\section*{Straight characteristics of an anisotropic etch front}

\subsection*{1. Premises and conventions}

The solid is a long prism. The etch front is the boundary of its cross-section in the $(x,y)$ plane. Time is $\tau$. The unit normal $\mathbf n$ points from the liquid into the solid, the direction in which the front advances. Its angle $\theta$, counted anticlockwise from the $x$ axis, is the orientation of the front. The unit tangent $\mathbf t$ is $\mathbf n$ turned anticlockwise by a right angle:
\begin{equation}\label{eq:frame}
\mathbf n=(\cos\theta,\sin\theta),\qquad
\mathbf t=(-\sin\theta,\cos\theta),\qquad
\mathbf n'=\mathbf t,\qquad \mathbf t'=-\mathbf n .
\end{equation}
A prime means a derivative with respect to $\theta$. Subscripts $u$ and $\tau$ mean partial derivatives; subscripts $x$ and $y$ mean components. The cross product is the scalar $\mathbf a\times\mathbf b=a_xb_y-a_yb_x$, so that $\mathbf n\times\mathbf t=1$. Smooth means that all derivatives used below exist and are continuous.

\begin{description}
\item[P1.] The front is a continuous curve made of smooth arcs that meet at corners. At $\tau=0$ it is smooth and has no corner.
\item[P2.] Each arc advances along $\mathbf n$ at a rate $R(\theta)$ that is smooth, positive and $2\pi$-periodic. The rate does not depend on position, time or curvature: the crystal is homogeneous, and the etchant has uniform, constant composition and temperature along the front.
\item[P3.] At a corner both arcs obey P2 up to the corner itself. A surface element that reaches a corner is removed. A corner emits no new elements.
\end{description}

A \emph{characteristic} is the path of a surface element of fixed orientation. A \emph{shock} is the path of a corner, across which the orientation jumps. The aim is to find the characteristics and the time at which they end on a shock.

\subsection*{2. Equation for the orientation}

Describe one arc by $\mathbf X(u,\tau)$, with the label $u$ increasing along $\mathbf t$. Then
\begin{equation}\label{eq:metric}
\mathbf X_u=g\,\mathbf t,\qquad g>0,\qquad
\kappa=\frac{\theta_u}{g}.
\end{equation}
Here $g\,du$ is the arc length and $\kappa$ the signed curvature. With these conventions $\kappa<0$ on a convex solid, such as a rod, and $\kappa>0$ on the wall of a round hole.

P2 fixes the normal component of the velocity of a labelled point. The tangential component $W(u,\tau)$ slides the labels along the curve without changing its shape, so it is free:
\begin{equation}\label{eq:motion}
\mathbf X_\tau=R(\theta)\,\mathbf n+W\,\mathbf t .
\end{equation}
Differentiate \eqref{eq:metric} with respect to $\tau$ and \eqref{eq:motion} with respect to $u$, using \eqref{eq:frame} and the chain rule:
\begin{align}
\mathbf X_{u\tau}&=-g\,\theta_\tau\,\mathbf n+g_\tau\,\mathbf t ,\\
\mathbf X_{\tau u}&=(R'-W)\,\theta_u\,\mathbf n+(R\,\theta_u+W_u)\,\mathbf t .
\end{align}
P2 enters in the second line: $R$ varies along the arc through $\theta$ alone, so $R_u=R'\theta_u$. On a smooth arc the two mixed derivatives are equal. Their normal and tangential components give
\begin{equation}\label{eq:transport}
\theta_\tau+\frac{R'-W}{g}\,\theta_u=0 ,
\qquad
g_\tau=R\,\theta_u+W_u .
\end{equation}
The first equation is a transport equation for $\theta$ with no source term. The second gives the stretching of the arc.

\subsection*{3. The characteristics are straight}

Follow a point of the front whose label changes according to
\begin{equation}\label{eq:path}
\frac{du}{d\tau}=\frac{R'-W}{g}.
\end{equation}
The right side is smooth. By the existence and uniqueness theorem for ordinary differential equations, one such path passes through each interior point of the arc. Along it, by \eqref{eq:transport},
\begin{equation}
\frac{d\theta}{d\tau}=\theta_\tau+\theta_u\frac{du}{d\tau}=0 .
\end{equation}
The point keeps its orientation, so the path is a characteristic. Where $\theta_u\neq0$, no other choice of $du/d\tau$ keeps $\theta$ fixed. On a flat piece every choice does, and \eqref{eq:path} is adopted there as the definition of the element.

The velocity of the element in the plane follows from \eqref{eq:metric}, \eqref{eq:motion} and \eqref{eq:path}:
\begin{equation}
\frac{d\mathbf X}{d\tau}=\mathbf X_\tau+\mathbf X_u\frac{du}{d\tau}
=R\,\mathbf n+W\,\mathbf t+(R'-W)\,\mathbf t .
\end{equation}
The arbitrary $W$ cancels, which leaves
\begin{equation}\label{eq:V}
\boxed{\;\mathbf V(\theta)=R(\theta)\,\mathbf n+R'(\theta)\,\mathbf t\;}
\end{equation}
This vector is a function of $\theta$, and $\theta$ is constant along the path. Hence the velocity is constant, and the element moves uniformly on a straight line.

From now on label each element by its arc length $u$ on the initial front $\mathbf X_0(u)$, where its orientation is $\theta_0(u)$. This labelling has $W=R'$, and
\begin{equation}\label{eq:solution}
\mathbf X(u,\tau)=\mathbf X_0(u)+\tau\,\mathbf V\bigl(\theta_0(u)\bigr).
\end{equation}
Let $\psi$ be the angle from $\mathbf n$ to $\mathbf V$, counted anticlockwise. Since $R>0$, it lies between $-\pi/2$ and $\pi/2$, and
\begin{equation}\label{eq:psi}
\tan\psi=\frac{R'}{R},\qquad |\mathbf V|=\sqrt{R^2+R'^2}.
\end{equation}
An element moves along its own normal if and only if $R'=0$ at its orientation. Otherwise its velocity is tilted from $\mathbf n$ towards the normals of the neighbouring orientations that etch faster.

\paragraph{Converse.} It remains to show that \eqref{eq:solution} does describe a front obeying P2. From \eqref{eq:frame} and \eqref{eq:V},
\begin{equation}\label{eq:Vprime}
\mathbf V'=R'\,\mathbf n+R\,\mathbf t+R''\,\mathbf t-R'\,\mathbf n=(R+R'')\,\mathbf t .
\end{equation}
The initial curvature is $\kappa_0=d\theta_0/du$. Differentiating \eqref{eq:solution} with respect to $u$ gives
\begin{equation}\label{eq:g}
\mathbf X_u=g\,\mathbf t(\theta_0),\qquad g=1+\tau\,\kappa_0\,(R+R''),
\end{equation}
in agreement with the second of equations \eqref{eq:transport}. While $g>0$, the curve \eqref{eq:solution} therefore has the tangent $\mathbf t(\theta_0)$ and the normal $\mathbf n(\theta_0)$ at the label $u$. Its normal velocity is $\mathbf V\cdot\mathbf n=R(\theta_0)$, as P2 requires.

\subsection*{4. The polar plot of $1/R$}

Plot the distance $1/R(\theta)$ from the origin in the direction $\mathbf n(\theta)$. The resulting closed curve and its tangent vector are
\begin{equation}\label{eq:P}
\mathbf P(\theta)=\frac{\mathbf n}{R},\qquad
\mathbf P'=\frac{R\,\mathbf t-R'\,\mathbf n}{R^2}.
\end{equation}
The vector $\mathbf P'$ does not vanish, because $R>0$. Take the scalar products with \eqref{eq:V}:
\begin{equation}\label{eq:normal}
\boxed{\;\mathbf V\cdot\mathbf P'=\frac{-RR'+R'R}{R^2}=0,\qquad \mathbf V\cdot\mathbf P=1\;}
\end{equation}
The first relation says that the characteristic of orientation $\theta$ is parallel to the normal of the polar plot of $1/R$ at the point with the same $\theta$. The second selects the outward normal and fixes the speed. Indeed, the tangent line of the plot at $\mathbf P$ lies at the distance $\mathbf P\cdot\mathbf V/|\mathbf V|=1/|\mathbf V|$ from the origin, so the speed is the reciprocal of that distance.

\paragraph{Meaning of $\mathbf P$.} The map from $(\tau,u)$ to the plane has the Jacobian $\mathbf X_\tau\times\mathbf X_u=Rg$. While $g>0$ it is locally invertible and defines the time $T(x,y)$ at which the front arrives at a point. Differentiate the identity $T(\mathbf X(u,\tau))=\tau$ with respect to $u$ and to $\tau$:
\begin{equation}
\nabla T\cdot\mathbf t=0,\qquad \nabla T\cdot\mathbf V=1,
\qquad\text{hence}\qquad \nabla T=\frac{\mathbf n}{R}=\mathbf P .
\end{equation}
The polar plot of $1/R$ is thus the set of possible gradients of the arrival time. This gradient is constant along each characteristic.

\paragraph{Convexity of the plot.} The outward normal of the plot makes the angle $\theta+\psi$ with the $x$ axis. By \eqref{eq:psi},
\begin{equation}\label{eq:turn}
(\theta+\psi)'=1+\frac{RR''-R'^2}{R^2+R'^2}=\frac{R\,(R+R'')}{R^2+R'^2}.
\end{equation}
Where $R+R''>0$, this normal turns in the same sense as $\theta$, and the plot is convex. Where $R+R''<0$, it turns in the opposite sense, and the plot is concave.

\subsection*{5. Focusing}

In the labelling of \eqref{eq:solution}, $\theta_u=\kappa_0$ at all times. Equations \eqref{eq:metric} and \eqref{eq:g} then give the curvature carried by an element:
\begin{equation}\label{eq:kappa}
\kappa=\frac{\kappa_0}{1+\tau\,\kappa_0\,(R+R'')}.
\end{equation}
If $\kappa_0(R+R'')>0$, neighbouring characteristics diverge and the front flattens. If the product is zero, the curvature stays constant. If it is negative, neighbouring characteristics converge, $g$ reaches zero in a finite time, and the curvature diverges. When the product is negative somewhere on a closed initial front, the first such focus of \eqref{eq:solution} occurs at
\begin{equation}\label{eq:focus}
\tau_*=\frac{1}{\max_u\bigl[-\kappa_0\,(R+R'')\bigr]}.
\end{equation}
By \eqref{eq:turn}, a part of the front with $\kappa_0<0$, as on a round rod, focuses at orientations where the polar plot of $1/R$ is convex. A part with $\kappa_0>0$, as on the wall of a round hole, focuses at orientations where the plot is concave.

Beyond a focus, \eqref{eq:solution} contains a piece with $g<0$, which violates \eqref{eq:metric} and is no part of the front. Characteristics cross there and would assign more than one orientation to a point. By P3 the elements that meet are removed, and the remaining arcs join at a corner. The same rule applies when two distant parts of the front run into each other.

\subsection*{6. Motion of a shock}

Let the two arcs at a corner have the orientations $\theta_1=\theta_m-\delta$ and $\theta_2=\theta_m+\delta$, with $0<\delta<\pi/2$. Write $R_i$, $\mathbf n_i$ and $\mathbf P_i$ for the values at $\theta_i$, and $\mathbf n_m$, $\mathbf t_m$ for the unit vectors at $\theta_m$. The corner stays on both arcs. Its velocity $\mathbf U$ therefore has the normal component of each:
\begin{equation}\label{eq:jump}
\mathbf U\cdot\mathbf n_1=R_1,\qquad \mathbf U\cdot\mathbf n_2=R_2 .
\end{equation}
Insert $\mathbf n_{1,2}=\cos\delta\;\mathbf n_m\mp\sin\delta\;\mathbf t_m$, then add and subtract the two equations:
\begin{equation}\label{eq:U}
\mathbf U=\frac{R_1+R_2}{2\cos\delta}\,\mathbf n_m+\frac{R_2-R_1}{2\sin\delta}\,\mathbf t_m .
\end{equation}
Dividing each of equations \eqref{eq:jump} by its rate gives $\mathbf U\cdot\mathbf P_1=\mathbf U\cdot\mathbf P_2=1$, so that
\begin{equation}
\mathbf U\cdot(\mathbf P_2-\mathbf P_1)=0 .
\end{equation}
A shock runs perpendicular to the chord that joins the two orientations on the polar plot of $1/R$. As $\delta\to0$ the chord becomes the tangent, and \eqref{eq:U} tends to $\mathbf V(\theta_m)$.

The argument of Section 3 is local to a smooth arc. A corner elsewhere on the front does not enter it, so an element keeps its velocity until it reaches the corner itself.

\paragraph{Result.} Under P1--P3, each element of orientation $\theta$ moves on a straight line with the constant velocity $R\,\mathbf n+R'\,\mathbf t$ until it meets a shock. The line is parallel to the normal of the polar plot of $1/R$ at $\theta$.

\subsection*{7. A circular rod}

Take a rod of radius $r_0$ centred on the origin. The normal points towards the axis, so $\mathbf X_0=-r_0\mathbf n$ and $\kappa_0=-1/r_0$. Each orientation occurs once, and $\theta$ can serve as the label. Equation \eqref{eq:solution} becomes
\begin{equation}\label{eq:rod}
\mathbf X=-r_0\,\mathbf n+\tau\,\mathbf V=-p\,\mathbf n-p'\,\mathbf t,
\qquad p=r_0-\tau R(\theta).
\end{equation}
Here $p=-\mathbf X\cdot\mathbf n$ is the distance from the axis to the tangent line of the element. By \eqref{eq:Vprime},
\begin{equation}\label{eq:rho}
\mathbf X'=-\rho\,\mathbf t,\qquad \rho=r_0\,g=r_0-\tau\,(R+R''),
\end{equation}
where $\rho$ is the radius of curvature.

\paragraph{Threefold rate.} Assume the model rate
\begin{equation}\label{eq:model}
R=R_0\,(1-\epsilon\cos3\theta),\qquad 0<\epsilon<1,
\end{equation}
with an assumed mean rate $R_0$ and an assumed anisotropy $\epsilon$. The slowest orientations are $\theta=0,\pm2\pi/3$, and the fastest are $\theta=\pm\pi/3,\pi$. Differentiation gives
\begin{equation}\label{eq:derivs}
R'=3\epsilon R_0\sin3\theta,\qquad R+R''=R_0\,(1+8\epsilon\cos3\theta).
\end{equation}
The maximum of $R+R''$ lies at the slowest orientations. By \eqref{eq:focus}, three corners appear there at
\begin{equation}\label{eq:tstar}
\tau_*=\frac{r_0}{R_0\,(1+8\epsilon)}.
\end{equation}
At the fastest orientations $\rho=r_0-R_0\tau\,(1-8\epsilon)$. For $\epsilon>1/8$ this radius grows with time, and the rod flattens there.

\paragraph{Lifetime of an element.} By threefold symmetry it suffices to treat the corner born at $\theta=0$. The components of \eqref{eq:V} are $V_x=R\cos\theta-R'\sin\theta$ and $V_y=R\sin\theta+R'\cos\theta$. The product formulas for sine and cosine turn them into
\begin{align}
V_x&=R_0\,[\cos\theta+\epsilon\,(\cos4\theta-2\cos2\theta)],\label{eq:Vx}\\
V_y&=R_0\,[\sin\theta+\epsilon\,(\sin4\theta+2\sin2\theta)]
=R_0\sin\theta\,(1+8\epsilon\cos^3\theta).\label{eq:Vy}
\end{align}
The last step uses $\sin4\theta+2\sin2\theta=2\sin2\theta\,(1+\cos2\theta)=8\sin\theta\cos^3\theta$.

The rate is even in $\theta$, so the elements $\theta$ and $-\theta$ are mirror images in the $x$ axis. They meet when $X_y=-r_0\sin\theta+\tau V_y$ vanishes. For $0<\theta\le\pi/3$ this happens at
\begin{equation}\label{eq:life}
\tau_s(\theta)=\frac{r_0}{R_0\,(1+8\epsilon\cos^3\theta)}.
\end{equation}
This time tends to $\tau_*$ as $\theta\to0$ and increases monotonically to
\begin{equation}\label{eq:tend}
\tau_e=\tau_s(\pi/3)=\frac{r_0}{R_0\,(1+\epsilon)}.
\end{equation}
At a time $\tau$ between $\tau_*$ and $\tau_e$, the shock has therefore removed all elements with $|\theta|<\delta$, where $\tau_s(\delta)=\tau$:
\begin{equation}\label{eq:delta}
\cos\delta=\left[\frac{1}{8\epsilon}\left(\frac{r_0}{R_0\tau}-1\right)\right]^{1/3}.
\end{equation}
The interior angle of the solid at the corner is $\pi-2\delta$. Since $\delta$ grows with time, the corner absorbs elements and emits none, as P3 demands.

\paragraph{Position and speed of the corner.} The corner lies at $(-D,0)$. Its scalar product with $\mathbf n(\delta)$ gives $D\cos\delta=p(\delta)$. Eliminate $r_0$ with \eqref{eq:life} and use $\cos3\delta=4\cos^3\delta-3\cos\delta$:
\begin{equation}\label{eq:D}
D=\frac{\epsilon R_0\tau\,(8\cos^3\delta+\cos3\delta)}{\cos\delta}
=3\epsilon R_0\tau\,(4\cos^2\delta-1).
\end{equation}
At $\tau_e$ the angle $\delta$ reaches $\pi/3$, so $D=0$ and the rod vanishes.

To find the speed, differentiate $D=p(\delta)/\cos\delta$ with respect to time. The term containing $d\delta/d\tau$ has the factor $(p'\cos\delta+p\sin\delta)/\cos^2\delta=-X_y/\cos^2\delta$, which is zero at the corner. What remains is
\begin{equation}\label{eq:Ux}
U_x=-\frac{dD}{d\tau}=\frac{R(\delta)}{\cos\delta},
\end{equation}
in agreement with \eqref{eq:U} for $\theta_m=0$ and $R_1=R_2$.

\paragraph{The surviving arcs.} One arc spans $\delta\le\theta\le2\pi/3-\delta$, and the other two are its rotated copies. On this arc $\cos3\theta\le\cos3\delta$. Equations \eqref{eq:rho}, \eqref{eq:derivs} and \eqref{eq:life} then give, for $\tau_*<\tau<\tau_e$,
\begin{equation}
\rho=8\epsilon R_0\tau\,(\cos^3\delta-\cos3\theta)
\ge24\,\epsilon R_0\tau\cos\delta\,\sin^2\delta>0 .
\end{equation}
No further focus forms. The normal turns in one sense, through $2\pi$ in total, along the three arcs and three corners. The section is therefore a convex curvilinear triangle, whose sides do not cross.

\paragraph{Area.} Put $a=r_0-R_0\tau$ and $b=\epsilon R_0\tau$, so that $p=a+b\cos3\theta$ and $\rho=a-8b\cos3\theta$. By \eqref{eq:rod} and \eqref{eq:rho}, the area swept by the radius vector is $\tfrac12\,\mathbf X\times\mathbf X'\,d\theta=\tfrac12\,p\rho\,d\theta$. The three arcs enclose
\begin{align}
A&=\frac32\int_\delta^{2\pi/3-\delta}\bigl(a^2-7ab\cos3\theta-8b^2\cos^23\theta\bigr)\,d\theta\nonumber\\
&=(a^2-4b^2)(\pi-3\delta)+7ab\sin3\delta+2b^2\sin6\delta .\label{eq:area}
\end{align}
For $\tau\le\tau_*$ the same formula holds with $\delta=0$.

\subsection*{8. Numerical illustration: a quartz rod in ammonium bifluoride}

A long cylindrical quartz rod of radius $r_0=50\,\mu\mathrm{m}$ is etched in ammonium bifluoride solution. Model it by P1--P3 and the rate \eqref{eq:model}, with an assumed threefold symmetry about the rod axis. The assumed parameters are $R_0=100$~nm/min and $\epsilon=0.3$. All numbers below are results of this model, not measured properties of quartz.

By \eqref{eq:tstar}, the section stays smooth until $\tau_*=147$~min. By \eqref{eq:tend}, it vanishes at $\tau_e=385$~min. The table lists five characteristics, computed from \eqref{eq:psi}, \eqref{eq:model}, \eqref{eq:derivs} and \eqref{eq:life}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\theta$ & $R$ (nm/min) & $R'$ (nm/min) & $\psi$ (degrees) & $|\mathbf V|$ (nm/min) & $\tau_s$ (min)\\
\hline
$0$ & 70.0 & 0 & 0 & 70.0 & 147\\
$\pi/12$ & 78.8 & 63.6 & 38.9 & 101.3 & 158\\
$\pi/6$ & 100.0 & 90.0 & 42.0 & 134.5 & 195\\
$\pi/4$ & 121.2 & 63.6 & 27.7 & 136.9 & 270\\
$\pi/3$ & 130.0 & 0 & 0 & 130.0 & 385\\
\hline
\end{tabular}
\end{center}

\paragraph{One element.} The element $\theta=\pi/6$ starts at $(-43.3,\,-25.0)\,\mu\mathrm{m}$. By \eqref{eq:Vx} and \eqref{eq:Vy}, its velocity is $(41.6,\,127.9)$~nm/min, directed at $72.0^\circ$ to the $x$ axis. By \eqref{eq:P}, the tangent of the polar plot of $1/R$ at this orientation is directed at $162.0^\circ$, a right angle further on. The element keeps its straight course for 195~min and meets the shock on the $x$ axis at $x=-35.2\,\mu\mathrm{m}$.

\paragraph{The section after 250 min.} Equation \eqref{eq:delta} gives $\delta=41.7^\circ$. The first three elements of the table have been removed, and the last two survive. Each corner has the interior angle $96.6^\circ$. By \eqref{eq:D} and \eqref{eq:Ux}, it lies $27.7\,\mu\mathrm{m}$ from the axis and moves inwards at 157~nm/min.

The middle of each side has a fastest orientation and lies $17.5\,\mu\mathrm{m}$ from the axis. Its radius of curvature has grown from $50\,\mu\mathrm{m}$ to $85\,\mu\mathrm{m}$. By \eqref{eq:area}, the remaining area is the fraction 0.172 of the initial one. The circle has become a curvilinear triangle, with its sides centred on the fastest orientations and its corners where the slowest ones were removed.

Equation \eqref{eq:life} fixes the order in which the shock removes the elements, and the figure shows this lifetime $\tau_s(\theta)$ for $r_0=50\,\mu\mathrm{m}$, $R_0=100$~nm/min and three values of $\epsilon$. Each curve rises from $\tau_*$ at the slowest orientation to $\tau_e$ at the fastest, and a stronger anisotropy shortens every lifetime. After 250~min the elements below the horizontal line are gone: for $\epsilon=0.3$ these are the ones with $|\theta|<41.7^\circ$, while for $\epsilon=0.1$ the rod has no corner yet.

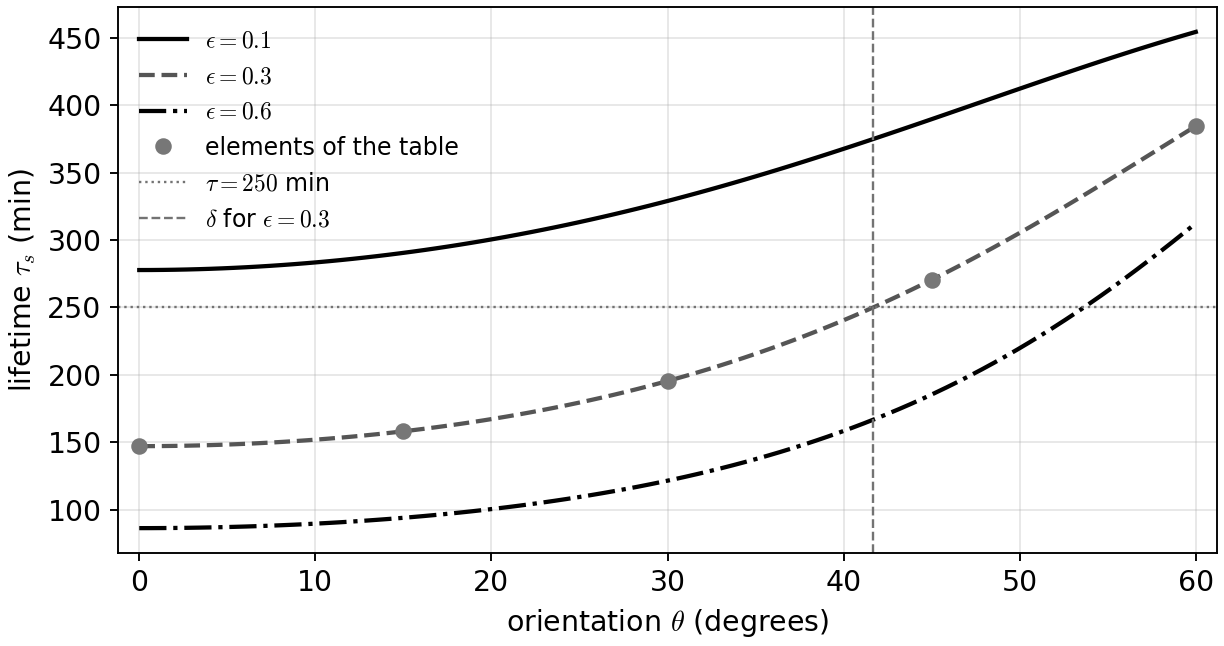

